\section*{Misleading convergence of the skeleton series in the one-point model}

\subsection*{Model and definitions}

The one-point model is a fermionic functional integral in which space and imaginary time are reduced to a single point. Its variables are four Grassmann numbers $\psi_\sigma$, $\bar\psi_\sigma$ with spin $\sigma=\uparrow,\downarrow$. With $n_\sigma=\bar\psi_\sigma\psi_\sigma$, the action is
\begin{equation}\label{eq:action}
S=-\frac{1}{g_0}\,(n_\uparrow+n_\downarrow)+U\,n_\uparrow n_\downarrow .
\end{equation}
All quantities are dimensionless. We take a bare propagator $g_0>0$ and an attractive interaction $U<0$, and we write
\begin{equation}\label{eq:u}
u=Ug_0^2 .
\end{equation}
The measure is $D\psi=d\psi_\uparrow\,d\bar\psi_\uparrow\,d\psi_\downarrow\,d\bar\psi_\downarrow$, normalised so that $\int D\psi\;n_\uparrow n_\downarrow=1$; monomials of lower degree integrate to zero. The partition function and the full propagator are
\begin{equation}\label{eq:defs}
Z=\int D\psi\;e^{-S},\qquad
G=-\langle\psi_\sigma\bar\psi_\sigma\rangle=\frac1Z\int D\psi\;n_\sigma\,e^{-S},
\end{equation}
and the self-energy $\Sigma$ is defined by the Dyson equation
\begin{equation}\label{eq:dyson}
\frac1G=\frac1{g_0}-\Sigma .
\end{equation}

A skeleton diagram is a one-particle-irreducible self-energy diagram that has no self-energy insertion in any of its internal lines. The skeleton series, or bold series, is the sum of these diagrams, ordered by the number of vertices, with a common value $\mathcal G$ assigned to every line. We write $\Sigma_N(\mathcal G)$ for its partial sum through order $U^N$ and $\Sigma_{\rm sk}(\mathcal G)$ for its limit as $N\to\infty$. The symbol $\mathcal G$ is a free argument, whereas $G$ is the propagator of the model. The partial sums, which bold diagrammatic Monte Carlo estimates by sampling diagrams, are here evaluated algebraically, so no statistical error enters.

\subsection*{Statement}

\textbf{(a) Solution of the model.} The partition function, propagator and self-energy are
\begin{equation}\label{eq:solution}
Z=\frac1{g_0^2}-U,\qquad G=\frac{g_0}{1-Ug_0^2},\qquad \Sigma=Ug_0 .
\end{equation}

\textbf{(b) Skeleton series.} The series converges if and only if $4|U|\mathcal G^2\le1$, and then
\begin{equation}\label{eq:skeleton}
\Sigma_{\rm sk}(\mathcal G)=\sum_{n=1}^\infty(-1)^{n-1}\frac{(2n-2)!}{n!\,(n-1)!}\,U^n\mathcal G^{2n-1}
=\frac{\sqrt{1+4U\mathcal G^2}-1}{2\mathcal G},
\end{equation}
where the square root is the non-negative one.

\textbf{(c) Misleading convergence.} At $\mathcal G=G$ the series converges absolutely for every $U<0$. Its limit is
\begin{equation}\label{eq:main}
\Sigma_{\rm sk}(G)=
\begin{cases}
Ug_0=\Sigma, & -1\le u<0,\\[2pt]
-1/g_0\ne\Sigma, & u<-1 .
\end{cases}
\end{equation}
The first line is called the physical branch and the second the unphysical branch.

\textbf{(d) Partner model.} The model with the same $U$ and the bare propagator $g_0'=-1/(Ug_0)$ has the coupling $u'=1/u$ and the same $G$. For $u<-1$ the series converges to the self-energy of this partner.

\textbf{(e) Self-consistent truncation.} For each $N\ge1$ the equation $1/\mathcal G=1/g_0-\Sigma_N(\mathcal G)$ has a unique positive solution $G_N$. These solutions decrease with $N$, and
\begin{equation}\label{eq:sclimit}
\lim_{N\to\infty}G_N=
\begin{cases}
G, & -1\le u<0,\\[2pt]
1/\bigl(2\sqrt{|U|}\bigr)>G, & u<-1 .
\end{cases}
\end{equation}

\subsection*{Proof of (a): the Grassmann integral}

Each $n_\sigma$ is a product of two Grassmann numbers, so $n_\uparrow$ and $n_\downarrow$ commute, and $n_\sigma^2=0$. The exponential of $-S$ therefore factorises into three exponentials, each of which ends after its linear term:
\begin{equation}\label{eq:weight}
\begin{aligned}
e^{-S}&=\Bigl(1+\frac{n_\uparrow}{g_0}\Bigr)\Bigl(1+\frac{n_\downarrow}{g_0}\Bigr)\bigl(1-Un_\uparrow n_\downarrow\bigr)\\
&=1+\frac{n_\uparrow+n_\downarrow}{g_0}+\Bigl(\frac1{g_0^2}-U\Bigr)n_\uparrow n_\downarrow .
\end{aligned}
\end{equation}
The integral picks out the coefficient of $n_\uparrow n_\downarrow$, which gives $Z=g_0^{-2}-U$. This is positive for $U<0$, so the average in \eqref{eq:defs} exists. Multiplying \eqref{eq:weight} by $n_\uparrow$ gives $n_\uparrow+n_\uparrow n_\downarrow/g_0$, whose integral is $1/g_0$; the same holds for the other spin. Hence
\begin{equation}\label{eq:G}
G=\frac{1}{g_0Z}=\frac{g_0}{1-u}.
\end{equation}
At $U=0$ this reduces to $G=g_0$, so $g_0$ is indeed the bare propagator. The Dyson equation \eqref{eq:dyson} now gives
\begin{equation}\label{eq:Sigma}
\Sigma=\frac1{g_0}-\frac{1-u}{g_0}=\frac{u}{g_0}=Ug_0 ,
\end{equation}
which completes \eqref{eq:solution}.

\subsection*{Proof of (b): coefficients and convergence}

\paragraph{Form of the series.}
Expand $e^{-S}$ in powers of $U$ and apply Wick's theorem. Every vertex carries a factor $-U$ and has four line ends, and every bare line carries a factor $g_0$. There are no positions or times to integrate over, so a diagram equals the product of these factors times a number that depends on neither $U$ nor $g_0$. A self-energy diagram with $n$ vertices has $4n$ line ends. Two of them are external, and the others pair up into $2n-1$ internal lines. With $\mathcal G$ on every line, the skeleton diagrams of order $n$ thus add up to $a_nU^n\mathcal G^{2n-1}$, with a pure number $a_n$.

The skeleton theorem of perturbation theory states that each self-energy diagram arises in a unique way from a skeleton diagram when its internal lines are replaced by diagrams of the full propagator. It follows that
\begin{equation}\label{eq:formal}
\Sigma=\sum_{n=1}^\infty a_nU^nG^{2n-1}
\end{equation}
as an identity between formal power series in $U$ at fixed $g_0$. This means that the two sides agree order by order once $G$ has been expanded in $U$.

\paragraph{Uniqueness of the coefficients.}
Multiply \eqref{eq:formal} by $G$ and introduce, from \eqref{eq:G} and \eqref{eq:Sigma},
\begin{equation}\label{eq:xs}
x=UG^2=\frac{u}{(1-u)^2},\qquad s=G\Sigma=\frac{u}{1-u}.
\end{equation}
The identity becomes $s=\sum_n a_nx^n$, to be read order by order in $u$. Since $x^n$ begins with the term $u^n$, the coefficient of $u^m$ on the right is $a_m$ plus a linear combination of $a_1,\dots,a_{m-1}$. The identity therefore fixes the $a_n$ one after another. For instance, $s=u+u^2+\dots$ and $x=u+2u^2+\dots$ give $a_1=1$ and $2a_1+a_2=1$, so that $a_2=-1$.

\paragraph{Values of the coefficients.}
From \eqref{eq:xs} we have $1+s=1/(1-u)$, and so
\begin{equation}\label{eq:quadratic}
s(1+s)=x .
\end{equation}
The roots of this quadratic are $s=(-1\pm\sqrt{1+4x})/2$. Both $s$ and $x$ are continuous and vanish at $u=0$, which selects the upper sign in a neighbourhood of $u=0$. There $s=f(x)$, with
\begin{equation}\label{eq:f}
f(x)=\frac{\sqrt{1+4x}-1}{2}.
\end{equation}
The function $f$ is analytic at $x=0$, so its Taylor coefficients satisfy the order-by-order identity. By uniqueness they are the $a_n$. The binomial series gives, for $n\ge1$ and with $(-1)!!=1$,
\begin{equation}\label{eq:binom}
a_n=\frac{4^n}{2}\binom{1/2}{n}=(-1)^{n-1}\,\frac{2^{n-1}(2n-3)!!}{n!}.
\end{equation}
Inserting $(2n-3)!!=(2n-2)!/[2^{n-1}(n-1)!]$ yields
\begin{equation}\label{eq:cn}
a_n=(-1)^{n-1}c_n,\qquad c_n=\frac{(2n-2)!}{n!\,(n-1)!}.
\end{equation}
The series therefore begins
\begin{equation}\label{eq:first}
\Sigma_{\rm sk}(\mathcal G)=U\mathcal G-U^2\mathcal G^3+2U^3\mathcal G^5-5U^4\mathcal G^7+14U^5\mathcal G^9-\cdots .
\end{equation}

\paragraph{Domain of convergence.}
Put $z=U\mathcal G^2$, so that $\mathcal G\,\Sigma_{\rm sk}(\mathcal G)=\sum_na_nz^n$. The ratio of successive coefficients is
\begin{equation}\label{eq:ratio}
\frac{c_{n+1}}{c_n}=\frac{2(2n-1)}{n+1}\longrightarrow4 .
\end{equation}
By the ratio test the series converges for $|z|<1/4$, where its sum is $f(z)$, and diverges for $|z|>1/4$. To settle the case $|z|=1/4$, define
\begin{equation}\label{eq:b}
b_N=\frac1{4^N}\binom{2N}{N}=\prod_{k=1}^N\frac{2k-1}{2k},\qquad b_0=1 .
\end{equation}
The product form gives $b_{n-1}-b_n=b_{n-1}/(2n)$, and \eqref{eq:cn} gives $c_n=4^{n-1}b_{n-1}/n$. Hence $c_n4^{-n}=(b_{n-1}-b_n)/2$, and the sum telescopes:
\begin{equation}\label{eq:telescope}
\sum_{n=1}^N\frac{c_n}{4^n}=\frac{1-b_N}{2}.
\end{equation}
Because $(2k-1)/(2k)<2k/(2k+1)$, we have for $N\ge1$
\begin{equation}\label{eq:bbound}
b_N^2<\prod_{k=1}^N\frac{2k-1}{2k}\,\frac{2k}{2k+1}=\frac1{2N+1}.
\end{equation}
Thus $b_N\to0$, and the sum \eqref{eq:telescope} tends to $1/2$. By the Weierstrass test the series $\sum_na_nz^n$ converges absolutely and uniformly on $|z|\le1/4$. Its sum is therefore continuous there and equals $f(z)$ at the end points as well. Dividing by $\mathcal G$ proves \eqref{eq:skeleton}.

\subsection*{Proof of (c): the series at the propagator of the model}

At $\mathcal G=G$ the variable $z$ equals $x$. From \eqref{eq:xs},
\begin{equation}\label{eq:square}
1+4x=\frac{(1-u)^2+4u}{(1-u)^2}=\Bigl(\frac{1+u}{1-u}\Bigr)^2 .
\end{equation}
For $u<0$ the variable $x$ is negative, so
\begin{equation}\label{eq:q}
q\equiv4|U|G^2=1-\Bigl(\frac{1+u}{1-u}\Bigr)^2\le1 ,
\end{equation}
with equality at $u=-1$. By (b), the series converges absolutely for every $U<0$.

Each term $a_nx^n=-c_n4^{-n}q^n$ is negative, so the partial sums decrease towards their limit. In the remainder we use $q^n\le q^{N+1}$ for $n>N$, together with $\sum_{n>N}c_n4^{-n}=b_N/2$ from \eqref{eq:telescope}. This gives
\begin{equation}\label{eq:bound}
0<\Sigma_N(G)-\Sigma_{\rm sk}(G)=\frac1G\sum_{n>N}\frac{c_n}{4^n}\,q^n\le B_N,\qquad
B_N=\frac{b_N\,q^{N+1}}{2G}.
\end{equation}
The convergence is thus at least geometric on both sides of $u=-1$.

To find the limit, note that $1-u>0$, so the non-negative root of \eqref{eq:square} is $|1+u|/(1-u)$. Inserting this and $G=g_0/(1-u)$ into \eqref{eq:skeleton} gives
\begin{equation}\label{eq:abs}
\Sigma_{\rm sk}(G)=\frac{1-u}{2g_0}\Bigl(\frac{|1+u|}{1-u}-1\Bigr)=\frac{|1+u|-1+u}{2g_0}.
\end{equation}
For $-1\le u<0$ the numerator is $2u$, and the limit is $u/g_0=\Sigma$. For $u<-1$ the numerator is $-2$, and the limit is $-1/g_0$. It then misses the self-energy by
\begin{equation}\label{eq:miss}
\Sigma_{\rm sk}(G)-\Sigma=\frac{|u|-1}{g_0}>0 .
\end{equation}
This proves \eqref{eq:main}.

The plot below shows the self-energy $\Sigma$, the partial sums $\Sigma_N(G)$ for $N=1$, $2$ and $10$, and their limit $\Sigma_{\rm sk}(G)$ as functions of $u$ at $g_0=1$. The partial sums are smooth and approach the limit from above on both sides of $u=-1$. The limit follows $\Sigma$ down to $u=-1$, where it has a kink, and then stays at $-1/g_0$ while $\Sigma$ continues to fall.

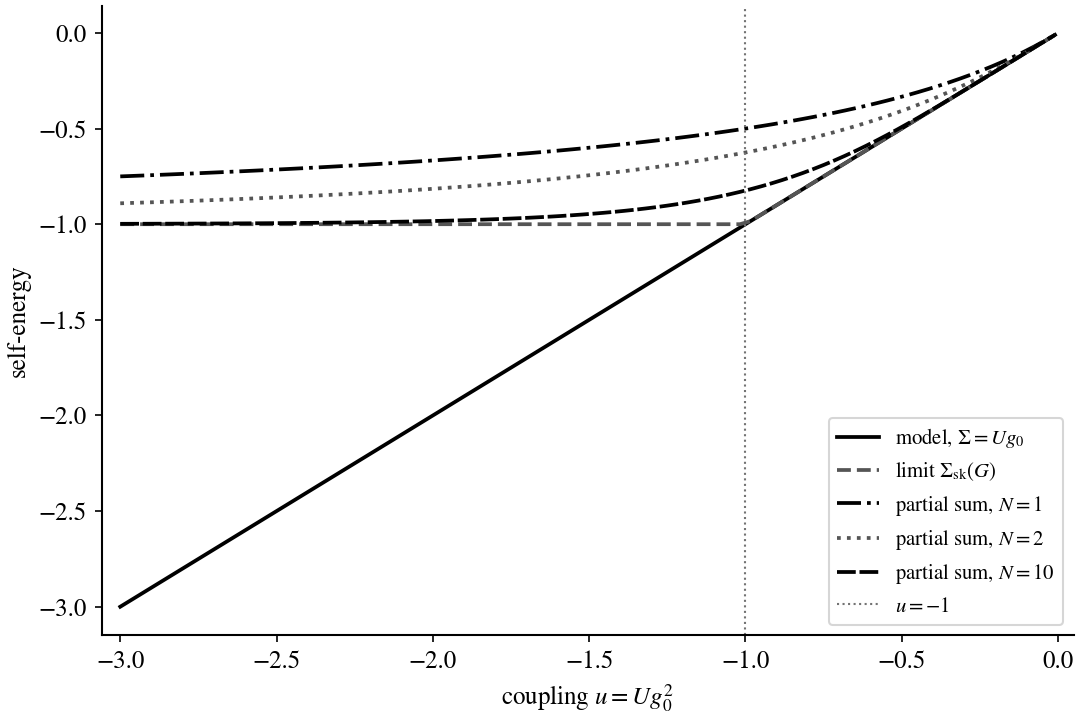

The change of branch can be read from \eqref{eq:square}. As $u$ decreases from zero, $x$ falls to $-1/4$, the branch point of $f$, which it reaches at $u=-1$. It then turns back towards zero without leaving the interval of convergence. The model obeys $1+2s=(1+u)/(1-u)$, which changes sign at $u=-1$, whereas the series gives $1+2f(x)=\sqrt{1+4x}\ge0$. For $u<-1$ the self-energy of the model is therefore the other root of \eqref{eq:quadratic},
\begin{equation}\label{eq:other}
\Sigma=\frac{-1-\sqrt{1+4UG^2}}{2G}\qquad(u<-1).
\end{equation}

\subsection*{Proof of (d): two bare propagators for one full propagator}

Let $g_0'=-1/(Ug_0)$, which is positive. Then $u'=Ug_0'^{\,2}=1/u$ and $g_0'=-g_0/u$, so \eqref{eq:G} gives
\begin{equation}\label{eq:partner}
G'=\frac{g_0'}{1-u'}=\frac{-g_0/u}{1-1/u}=\frac{g_0}{1-u}=G,\qquad
\Sigma'=Ug_0'=-\frac1{g_0}.
\end{equation}
If $u<-1$, then $-1<u'<0$. The partner then lies on the physical branch, and the limit $-1/g_0$ in \eqref{eq:main} is its self-energy, as claimed.

At fixed $U$ the derivative of \eqref{eq:G} is
\begin{equation}\label{eq:fold}
\frac{\partial G}{\partial g_0}=\frac{1+u}{(1-u)^2}.
\end{equation}
As $g_0$ grows from zero, $G$ rises to the maximum $1/(2\sqrt{|U|})$ at $u=-1$ and then falls back towards zero. Each positive value below the maximum is taken twice, at $g_0$ and at $g_0'$, and the two self-energies differ. Hence no single-valued function of $U$ and $G$ can equal $\Sigma$ on both sides of $u=-1$. The terms of the skeleton series depend on $U$ and $G$ alone, so they coincide for the two partners order by order. No test applied to these terms can tell the model for which the limit is right from the one for which it is wrong.

\subsection*{Proof of (e): the self-consistent solution}

Put $\gamma=\sqrt{|U|}\,\mathcal G$ and $\rho=\sqrt{|U|}\,g_0=\sqrt{|u|}$. For $U<0$ we have $\mathcal G\,\Sigma_N(\mathcal G)=-\sum_{n\le N}c_n\gamma^{2n}$. Multiplying the truncated Dyson equation by $\mathcal G$ therefore turns it into
\begin{equation}\label{eq:FN}
F_N(\gamma)\equiv\frac\gamma\rho+\sum_{n=1}^Nc_n\gamma^{2n}=1 .
\end{equation}
For $\gamma\ge0$ the polynomial $F_N$ increases strictly from zero to infinity, so there is a unique positive root $\gamma_N=\sqrt{|U|}\,G_N$. Since $F_{N+1}(\gamma)>F_N(\gamma)$ for $\gamma>0$, the roots decrease with $N$. By (b), the limit $F_\infty(\gamma)$ is finite and strictly increasing for $0\le\gamma\le1/2$, while $F_N(\gamma)\to\infty$ for $\gamma>1/2$.

Suppose first that $\rho\le1$, and let $\gamma_*=\sqrt{|U|}\,G$, which is at most $1/2$ by \eqref{eq:q}. By (c) and the Dyson equation, $F_\infty(\gamma_*)=G/g_0-G\Sigma=1$. Hence $F_N(\gamma_*)<1$, so that $\gamma_N>\gamma_*$ for all $N$. For any $\gamma>\gamma_*$, the value $F_N(\gamma)$ either tends to a limit above $1$ or grows without bound. In both cases $\gamma_N<\gamma$ for large $N$. Thus $\gamma_N\to\gamma_*$, that is, $G_N\to G$.

Suppose next that $\rho>1$. By \eqref{eq:telescope},
\begin{equation}\label{eq:half}
F_N(1/2)=\frac1{2\rho}+\frac{1-b_N}{2}<1 ,
\end{equation}
so $\gamma_N>1/2$ for all $N$. For any $\gamma>1/2$ the divergence of $F_N(\gamma)$ again gives $\gamma_N<\gamma$ for large $N$. Thus $\gamma_N\to1/2$, that is, $G_N\to1/(2\sqrt{|U|})$. This is the maximum found from \eqref{eq:fold}, and it exceeds $G$ by the factor $(1+|u|)/(2\sqrt{|u|})$. This proves \eqref{eq:sclimit}.

\subsection*{Numerical illustration}

Take $u=-0.5$ and $g_0=1$, so that $U=-0.5$. This point lies on the physical branch. Equation \eqref{eq:solution} gives $Z=1.5000$, $G=0.6667$ and $\Sigma=-0.5000$. The expansion variable is $x=-0.2222$, so $q=0.8889$, and the closed form \eqref{eq:skeleton} gives $\Sigma_{\rm sk}(G)=-0.5000$, equal to $\Sigma$.

The partner model has $g_0'=2.0$ and $u'=-2.0$. The table lists the partial sums at $\mathcal G=G$, their distance from $\Sigma$ and the bound $B_N$ of \eqref{eq:bound}. Its last two columns are the self-consistent solutions of \eqref{eq:FN}, $G_N$ for the model and $G_N'$ for its partner.

\begin{center}
\begin{tabular}{rccccc}
\hline
$N$ & $\Sigma_N(G)$ & $\Sigma_N(G)-\Sigma$ & $B_N$ & $G_N$ & $G_N'$\\
\hline
1 & $-0.33333$ & $0.16667$ & $0.29630$ & $0.73205$ & $1.00000$\\
2 & $-0.40741$ & $0.09259$ & $0.19753$ & $0.69754$ & $0.89100$\\
5 & $-0.47000$ & $0.03000$ & $0.09104$ & $0.67483$ & $0.80367$\\
10 & $-0.49169$ & $0.00831$ & $0.03617$ & $0.66868$ & $0.76574$\\
20 & $-0.49883$ & $0.00117$ & $0.00793$ & $0.66693$ & $0.74241$\\
40 & $-0.49995$ & $0.00005$ & $0.00053$ & $0.66668$ & $0.72816$\\
\hline
\end{tabular}
\end{center}

The partial sums decrease towards $\Sigma$ and stay within the bound, and $G_N$ decreases towards $G$. The partner has the same $U$ and the same $G$, so the column $\Sigma_N(G)$ is also its skeleton series. For the partner the limit is the unphysical value $-1/g_0'=-0.5000$, whereas its self-energy is $\Sigma'=Ug_0'=-1.0000$. Its self-consistent solutions $G_N'$ decrease towards $1/(2\sqrt{|U|})=0.7071$, which exceeds its propagator $G=0.6667$ by the factor $1.061$.